\textbf{Question}

I am plating zinc from a zinc sulfate bath with forward pulses of 10 ms, and I want the reverse pulse to last just long enough to bring the Zn$^{2+}$ concentration at the surface back to its bulk value. For a semi-infinite unstirred bath, with a forward current density $i_f$ for a time $t_f$ followed by a reverse current density $r\,i_f$, the formula I have is
\begin{equation*}
t_r=\frac{t_f}{(1+r)^2-1},
\end{equation*}
which is $t_f/3$ for equal currents. It treats all the current from the supply as depositing or dissolving metal, but the electrode is also a capacitor. Where does that assumption enter, what is the first correction when double-layer charging is kept, and how large is it for my pulses?

\textbf{Answer}

The assumption enters through the flux boundary condition. Dropping it lengthens the reverse time by a fraction set by the ratio of the double-layer charge to the charge of the forward pulse. For the model bath specified below, that fraction is 1.78 \% at equal currents.

\textbf{Where the assumption enters}

Take a planar zinc electrode at $x=0$ and a bath at rest in $x>0$, with uniform Zn$^{2+}$ concentration $c_b$ at $t=0$. Let a supporting electrolyte carry the current through the bath, so that the zinc ions move by diffusion with a constant coefficient $D$. There is one electrode reaction, $\mathrm{Zn}^{2+}+2e^-\rightleftharpoons\mathrm{Zn}$, with $n=2$ electrons. Cathodic currents and overpotentials count as positive. The supplied current density $i$ is $i_f$ for $0<t<t_f$ and $-r\,i_f$ afterwards, with $r>0$.

The ions respond to the faradaic current density $j$, the part of $i$ that drives the reaction:
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad
D\left.\frac{\partial c}{\partial x}\right|_{x=0}=\frac{j(t)}{nF},
\end{equation}
where $F$ is the Faraday constant. With Laplace variable $q$, the transform of $c_b-c$ that vanishes far from the electrode is $\bar j\,e^{-x\sqrt{q/D}}/(nF\sqrt{Dq})$. Since $q^{-1/2}$ is the transform of $(\pi t)^{-1/2}$, the convolution theorem gives the surface deficit $u=c_b-c(0,t)$ as
\begin{equation}\label{conv}
u(t)=\frac{1}{nF\sqrt{\pi D}}\int_0^t\frac{j(t')\,dt'}{\sqrt{t-t'}}.
\end{equation}

Your formula follows on setting $j=i$. Write $m=1+r$. The current is then a step $i_f$ at $t=0$ plus a step $-m\,i_f$ at $t_f$, and for $t\ge t_f$
\begin{equation}\label{ideal}
u_0(t)=K\left[\sqrt t-m\sqrt{t-t_f}\right],\qquad K=\frac{2i_f}{nF\sqrt{\pi D}}.
\end{equation}
This vanishes when $t=m^2(t-t_f)$, that is, after a reverse time
\begin{equation}\label{tzero}
t_0=\frac{t_f}{m^2-1}=\frac{t_f}{(1+r)^2-1}.
\end{equation}

\textbf{Keeping the double layer}

Put a constant capacitance $C$ per unit area in parallel with the reaction. For the reaction take the Butler--Volmer law with both transfer coefficients equal to $1/2$ and with the concentration in the rate law held at $c_b$:
\begin{equation}\label{circuit}
i=j+C\frac{d\eta}{dt},\qquad j=2i_0\sinh\frac{\eta}{b},\qquad b=\frac{2RT}{nF}.
\end{equation}
Here $\eta$ is the overpotential, zero at $t=0$, $i_0$ is the exchange current density, $R$ the gas constant and $T$ the temperature.

After each switch, $\eta$ moves monotonically towards the plateau $\eta_p$ at which $j=i$. The plateau is $\eta_f$ in the forward pulse and $-\eta_r$ in the reverse pulse, where
\begin{equation}\label{plateau}
\eta_f=b\,\mathrm{arsinh}\frac{i_f}{2i_0},\qquad
\eta_r=b\,\mathrm{arsinh}\frac{r\,i_f}{2i_0}.
\end{equation}
Because $dj/d\eta\ge 2i_0/b$, the distance $|\eta-\eta_p|$ decays at least as fast as $e^{-s/\tau_0}$, where $s$ is the time since the switch and
\begin{equation}
\tau_0=\frac{Cb}{2i_0}.
\end{equation}
Assume $\tau_0\ll t_f$ and $\tau_0\ll t_0$. The charging current then consists of two short bursts. The first starts at $t_1=0$ and carries the charge $C\eta_f$ per unit area. The second starts at $t_2=t_f$ and carries $-C(\eta_f+\eta_r)$.

\textbf{The first correction}

Inserting $j=i-C\,d\eta/dt$ in \eqref{conv} gives
\begin{equation}
u(t)=u_0(t)-\frac{C}{nF\sqrt{\pi D}}\int_0^t\frac{d\eta}{dt'}\,\frac{dt'}{\sqrt{t-t'}}.
\end{equation}
Within burst $k$ put $t'=t_k+s$ and expand the kernel:
\begin{equation}
\frac{1}{\sqrt{t-t_k-s}}=\frac{1}{\sqrt{t-t_k}}\left[1+\frac{s}{2(t-t_k)}+\dots\right].
\end{equation}
The first term picks out the total charge of the burst, whatever its shape. The second picks out the mean of $s$ over the burst, which is at most $\tau_0$, as an integration by parts with the decay bound shows. It is therefore at most $\tau_0/[2(t-t_k)]$ times the first, and belongs to the next order. Keeping the first term,
\begin{equation}\label{first}
\frac{u(t)}{K}=\sqrt t-m\sqrt{t-t_f}-\frac{\tau_1}{2\sqrt t}+\frac{m\,\tau_2}{2\sqrt{t-t_f}},
\end{equation}
with
\begin{equation}
\tau_1=\frac{C\eta_f}{i_f},\qquad \tau_2=\frac{C(\eta_f+\eta_r)}{m\,i_f}.
\end{equation}
To first order this equals $\sqrt{t-\tau_1}-m\sqrt{t-t_f-\tau_2}$. Each current step thus reaches the ions with a delay equal to the charge of its burst divided by the height of the step.

Now set $t=t_f+t_0+\delta$ and use $t_f+t_0=m^2t_0$. At $\delta=0$ the first two terms of \eqref{first} cancel, and their combined slope is $-(m^2-1)/(2m\sqrt{t_0})$. To first order in $\delta$, $\tau_1$ and $\tau_2$,
\begin{equation}\label{linear}
\frac{u}{K}=\frac{m^2\tau_2-\tau_1-(m^2-1)\,\delta}{2m\sqrt{t_0}},
\end{equation}
which vanishes at
\begin{equation}\label{shift}
\delta=\frac{m^2\tau_2-\tau_1}{m^2-1}.
\end{equation}
Dividing by \eqref{tzero} and inserting the two delays gives the corrected reverse time:
\begin{equation}\label{result}
\boxed{\;t_r=\frac{t_f}{(1+r)^2-1}\,(1+\varepsilon),\qquad
\varepsilon=\frac{\delta}{t_0}=\frac{C\left[r\,\eta_f+(1+r)\,\eta_r\right]}{i_f\,t_f}\;}
\end{equation}

The late start of deposition shortens the reverse time and the late start of dissolution lengthens it. Since $\varepsilon>0$, the second effect is the larger. For equal currents $\eta_r=\eta_f$ and $\tau_2=\tau_1$, so that
\begin{equation}
t_r=\frac{t_f}{3}+\frac{C\eta_f}{i_f}.
\end{equation}
Using $\mathrm{arsinh}\,z<z$ for $z>0$ in \eqref{plateau}, together with $m^2-1=r(r+2)$, bounds the first-order shift for any $r$ and $i_f$:
\begin{equation}\label{bound}
0<\delta<\tau_0.
\end{equation}
The upper limit is approached as $i_f\to0$.

\textbf{Size for your pulses}

Take $t_f=10$ ms, $i_f=50$ mA/cm$^2$, $c_b=500$ mol/m$^3$ and $T=298$ K. For the interface and the transport I assume the round values $C=50$ $\mu$F/cm$^2$, $i_0=5$ mA/cm$^2$ and $D=700$ $\mu$m$^2$/s. The numbers that follow belong to this model of a zinc sulfate bath.

The deficit \eqref{ideal} at the end of the forward pulse is $K\sqrt{t_f}=11.1$ mol/m$^3$, so the concentration that the rate law holds at $c_b$ has fallen by 2.21 \%. The relaxation bound is $\tau_0=128$ $\mu$s. With $b=25.7$ mV the forward plateau is $\eta_f=59.4$ mV, and the double layer takes 2.97 $\mu$C/cm$^2$ of the 500 $\mu$C/cm$^2$ supplied in the forward pulse.

For equal currents the reverse time grows from 3.333 ms to 3.393 ms. If you stop at $t_0$ instead, \eqref{linear} with $\delta=0$ leaves the fraction
\begin{equation}
\frac{u(t_f+t_0)}{K\sqrt{t_f}}=\frac{\sqrt{m^2-1}}{2m}\,\varepsilon
\end{equation}
of the forward deficit, which is 0.771 \% at $r=1$. By \eqref{bound}, no choice of $i_f$ raises $\varepsilon$ at $r=1$ above $3\tau_0/t_f=3.85$ \%.

How does the correction change if you plate at another current density? The plot shows the first-order $\varepsilon$ of \eqref{result} against $i_f$ for $r=1/2$, $1$ and $2$, at fixed $t_f=10$ ms, $C=50$ $\mu$F/cm$^2$, $i_0=5$ mA/cm$^2$ and $T=298$ K, with the vertical line at $i_f=50$ mA/cm$^2$. At small currents each curve levels off at its bound $r(r+2)\,\tau_0/t_f$, and at large currents it falls, because the double-layer charge then grows only logarithmically with $i_f$ while the charge of the pulse grows in proportion to it.

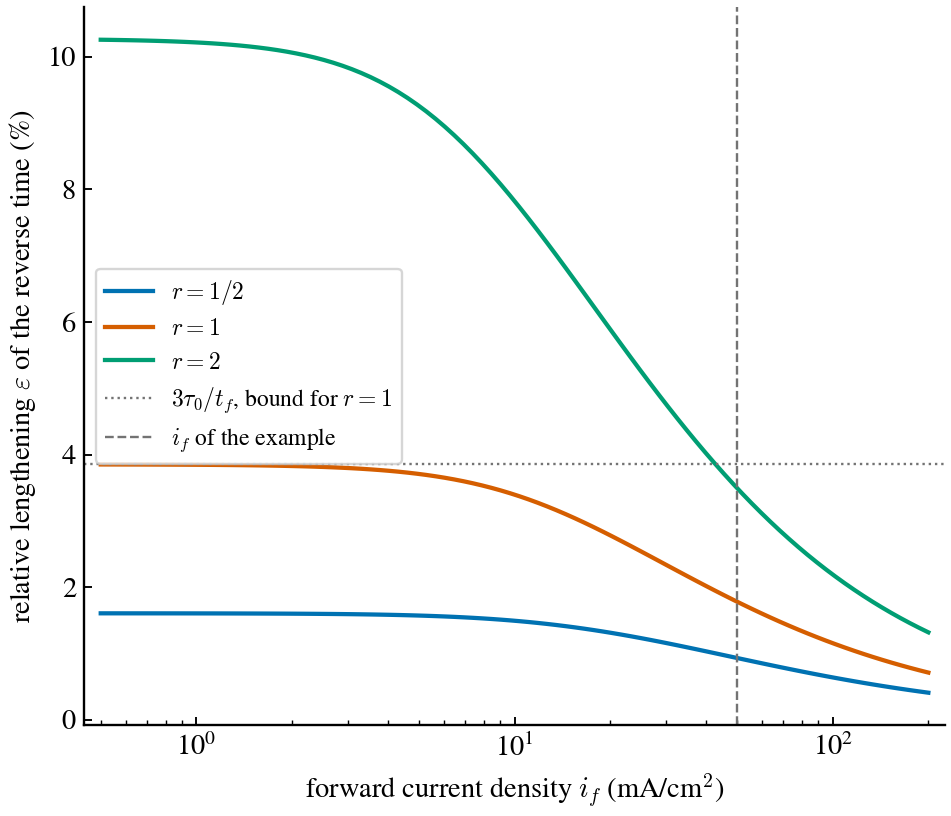

\textbf{Check without the expansion}

With $y=e^{\eta/b}$ and $p=e^{\eta_p/b}$, equation \eqref{circuit} becomes $Cb\,dy/ds=-i_0(y-p)(y+1/p)$ during each pulse. Its solution is
\begin{equation}
y=\frac{p+w/p}{1-w},\qquad
w=\frac{y_0-p}{y_0+1/p}\,\exp\left(-\frac{s\sqrt{i^2+4i_0^2}}{Cb}\right),
\end{equation}
where $y_0$ is the value of $y$ at the switch. Putting $j=i_0(y-1/y)$ into \eqref{conv}, integrating numerically and locating the zero of $u$ gives the last column of the table. The two columns before it come from \eqref{result} and \eqref{shift}.

\begin{center}
\begin{tabular}{ccccc}
$r$ & $t_0$ (ms) & $\varepsilon$ (\%) & $\delta$, first order ($\mu$s) & $\delta$, unexpanded ($\mu$s)\\
\hline
$1/2$ & 8 & 0.93 & 74.5 & 74.8\\
$1$ & 3.33 & 1.78 & 59.4 & 59.7\\
$2$ & 1.25 & 3.50 & 43.7 & 43.9
\end{tabular}
\end{center}

In each row the first-order shift is within 1 \% of the unexpanded one. Down the table the shift decreases, but $t_0$ decreases faster, so the relative correction grows with the reverse current.

Equation \eqref{result} rests on planar diffusion into a semi-infinite bath at rest, a single reaction obeying \eqref{circuit} with constant $C$ and $i_0$, the conditions $\tau_0\ll t_f$ and $\tau_0\ll t_0$, and a uniform bath at the start. The last premise makes it a result for the first cycle: to leading order the reverse pulse returns the fraction $r\,t_0/t_f=1/(r+2)$ of the deposited metal, so the bath behind the surface still lacks ions when the surface itself is back at $c_b$.